Electronic friction of a resonant level: a wrong attempt and its repair

The first calculation of the friction below is wrong: it puts the full width of a level where the half width belongs. The wrong equations carry the letter W.

Model and starting formulas

An adatom at height x above a metal has one orbital |a⟩ of energy ε(x). The electrons do not interact, and the metal is at T = 0 with Fermi energy E_F. For one spin direction

H = ε(x) a†a + Σ_k E_k c_k†c_k + V Σ_k (a†c_k + c_k†a).

The real matrix element V couples the orbital to one channel of metal states of density ρ. We take the wide-band limit, with ρ and V independent of energy and of x, and define

Γ = 2πρV².  (1)

By the golden rule, an electron placed in the orbital escapes into an empty band at the rate Γ/ħ. We write Δ = ε − E_F and ε′ = dε/dx, both at the equilibrium height x₀.

The friction coefficient per spin, η, is defined by the force −η dx/dt in slow motion. To find it, impose x = x₀ + ξ cos ωt. To first order in ξ the perturbation is ε′ξ cos(ωt) a†a. Its matrix element between one-electron eigenstates |m⟩ and |n⟩ contains the product ⟨n|a⟩⟨a|m⟩. Let A(E)dE be the sum of |⟨a|m⟩|² over the eigenstates in the interval dE. Each transition lifts an electron from below E_F to above it and absorbs ħω, so the golden rule gives the power

P = ħω (2π/ħ)(ε′ξ/2)² ∫ A(E) A(E + ħω) dE,

with E running from E_F − ħω to E_F. Equating P to the mean frictional loss ηω²ξ²/2 gives

η(ω) = (πε′²/ω) ∫ A(E) A(E + ħω) dE.  (2)

As ω → 0 the integral tends to ħω A(E_F)², and

η = πħ ε′² A(E_F)².  (3)

The spectral function A follows from the amplitude b(t) that a single electron, placed in |a⟩ at t = 0, is found there at time t:

G(E) = −(i/ħ) ∫₀^∞ b(t) exp(iEt/ħ) dt,  A(E) = −Im G(E)/π.  (4)

The example is a model of a Na adatom of mass M = 22.99 amu vibrating normal to a rigid Cu(100) surface. With energies measured from the vacuum level, E_F = −Φ, where the work function is Φ = 4.73 eV (compiled value, Patra 2017). The level is assumed to follow ε(x) = −I + e²/(16πε₀x), a bound level raised by the image shift, with x measured from the image plane and ε₀ the vacuum permittivity. The assumed parameters are I = 5.0 eV, x₀ = 0.25 nm, Γ = 1.0 eV and a vibrational quantum ħω = 20 meV. All numerical results belong to this model. It has Δ = 1.17 eV and ε′ = −5.76 eV/nm.

The two spin directions together exert the force −2η dx/dt. For weak damping, 2η/M ≪ ω, the mean kinetic energy is half the vibrational energy, which therefore decays with the lifetime

τ = M/(2η).  (5)

The wrong attempt

The level empties at the rate Γ/ħ, so the attempt attaches this rate to the amplitude:

b_w(t) = exp(−iεt/ħ − Γt/ħ).  (W1)

Equation (4) then gives

G_w(E) = 1/(E − ε + iΓ),  A_w(E) = (Γ/π)/[(E − ε)² + Γ²],  (W2)

and (3) gives

η_w = (ħ/π) ε′² Γ²/(Δ² + Γ²)².  (W3)

For the adatom this yields the wrong lifetime τ_w = 96.2 ps. The friction is positive and has the right dimension, and A_w has unit area, so none of these three checks reveals the error.

The symptom

An electron of the metal scatters from the orbital with the transition matrix V²G(E). The scattering matrix of the single channel is therefore the number

S(E) = 1 − 2πiρV² G(E) = 1 − iΓG(E).  (6)

Here Γ enters through its definition (1), independently of any line shape. The Hamiltonian is Hermitian and there is no second channel, so conservation of probability requires |S| = 1 at every energy. Inserting (W2) gives instead

S_w = (E − ε)/(E − ε + iΓ),  |S_w|² = (E − ε)²/[(E − ε)² + Γ²].  (W4)

At E = ε the outgoing probability is zero: electrons arrive and none leave. At the Fermi energy of the example, |S_w|² = 0.578. The attempt violates unitarity.

The faulty line

The fault is in (W1). The golden-rule rate Γ/ħ governs a probability, but (W1) assigns it to an amplitude. Squaring gives |b_w|² = exp(−2Γt/ħ), twice the rate from which the attempt started. Correspondingly, A_w falls to half its peak at E − ε = ±Γ, so that Γ has become the half width and the full width is 2Γ. In (6) the orbital is then fed with the coupling Γ and drained with the coupling 2Γ, and the excess appears as lost probability.

The mended derivation

Let b_k be the amplitude in the metal state k, with b(0) = 1 and b_k(0) = 0. The Schrödinger equation reads

iħ db/dt = εb + V Σ_k b_k,  iħ db_k/dt = E_k b_k + Vb.

Integrating the second equation and inserting it into the first gives

iħ db/dt = εb − (iV²/ħ) ∫₀^t K(t − t′) b(t′) dt′,

where K(s) = Σ_k exp(−iE_k s/ħ). To take the wide-band limit, give the density of states the profile ρD²/(E² + D²) and let D → ∞. Then K(s) = πρD exp(−D|s|/ħ), which contracts to s = 0 while keeping the area 2πħρ. The time integral covers s ≥ 0 and collects half of this area, πħρ. The memory term becomes −iπρV²b = −i(Γ/2)b, and

b(t) = exp(−iεt/ħ − Γt/2ħ).  (7)

Now |b|² = exp(−Γt/ħ), in agreement with the golden rule. From (4),

G(E) = 1/(E − ε + iΓ/2),  A(E) = (Γ/2π)/[(E − ε)² + Γ²/4].  (8)

This Lorentzian has unit area and full width Γ at half maximum. Equation (6) becomes

S = (E − ε − iΓ/2)/(E − ε + iΓ/2),

a ratio of complex conjugates, so |S| = 1. Write S = exp(2iδ), with δ rising from 0 far below the level to π far above it. At the Fermi energy

δ = π/2 − arctan(2Δ/Γ).  (9)

Integrating (8) up to E_F shows that the occupation per spin is n = δ/π. Since Γ does not depend on x, differentiating (9) gives dδ/dx = −πε′A(E_F). Equation (3) thus takes the forms

η = πħ ε′² A(E_F)² = (ħ/4π) ε′² Γ²/(Δ² + Γ²/4)² = (ħ/π)(dδ/dx)².  (10)

This is the friction per spin for noninteracting electrons at T = 0, a wide band, constant Γ, small amplitude and ω → 0.

The size of the error

Equation (W3) is (10) with Γ replaced by 2Γ. Their ratio is

η_w/η = [2 − 3Γ²/(2Δ² + 2Γ²)]².  (11)

It rises monotonically with |Δ|, from 1/4 at resonance to 4 for |Δ| ≫ Γ: the wrong Lorentzian has half the correct peak height and twice the correct tails, and the friction contains its square. The ratio passes through 1 at |Δ| = Γ/√2, so a numerical comparison at that detuning would miss the slip.

The crossing separates a region near resonance, where the attempt gives too little friction, from the tail, where it gives too much. The figure shows the friction of both spins from (W3) and (10) against |Δ|/Γ, with Γ = 1.0 eV and ε′ = −5.76 eV/nm held fixed. On the logarithmic scale the gap between the curves measures the ratio (11), and beyond the crossing it widens toward the limiting factor 4.

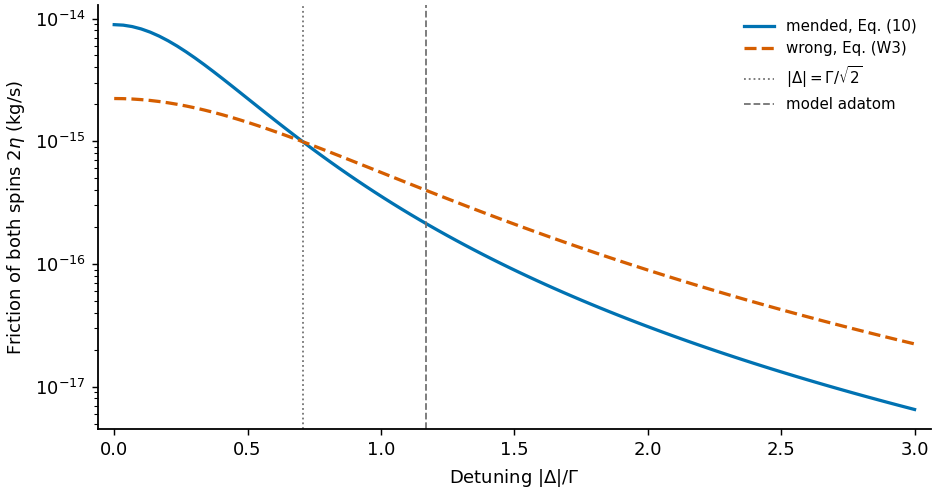

The model adatom has Δ/Γ = 1.17, above this crossing. The two calculations give:

Quantity | Wrong | Mended
A(E_F), in 1/eV | 0.134 | 0.0983
Occupation per spin | 0.225 | 0.129
Outgoing probability at E_F | 0.578 | 1
Friction of both spins, in kg/s | 3.97 × 10⁻¹⁶ | 2.12 × 10⁻¹⁶
Lifetime, in ps | 96.2 | 180

The slip multiplies the friction by 1.87 and makes the lifetime 46 percent too short. The premises of slow motion and weak damping hold for the mended values: the integral (2), evaluated with (8) at the assumed frequency, differs from (10) by 0.025 percent, and 2η/(Mω) = 1.8 × 10⁻⁴.

If the level is moved to the Fermi energy with the same ε′ and Γ, the error changes sign. The mended lifetime is then 4.28 ps, while the attempt gives 17.1 ps, four times too long.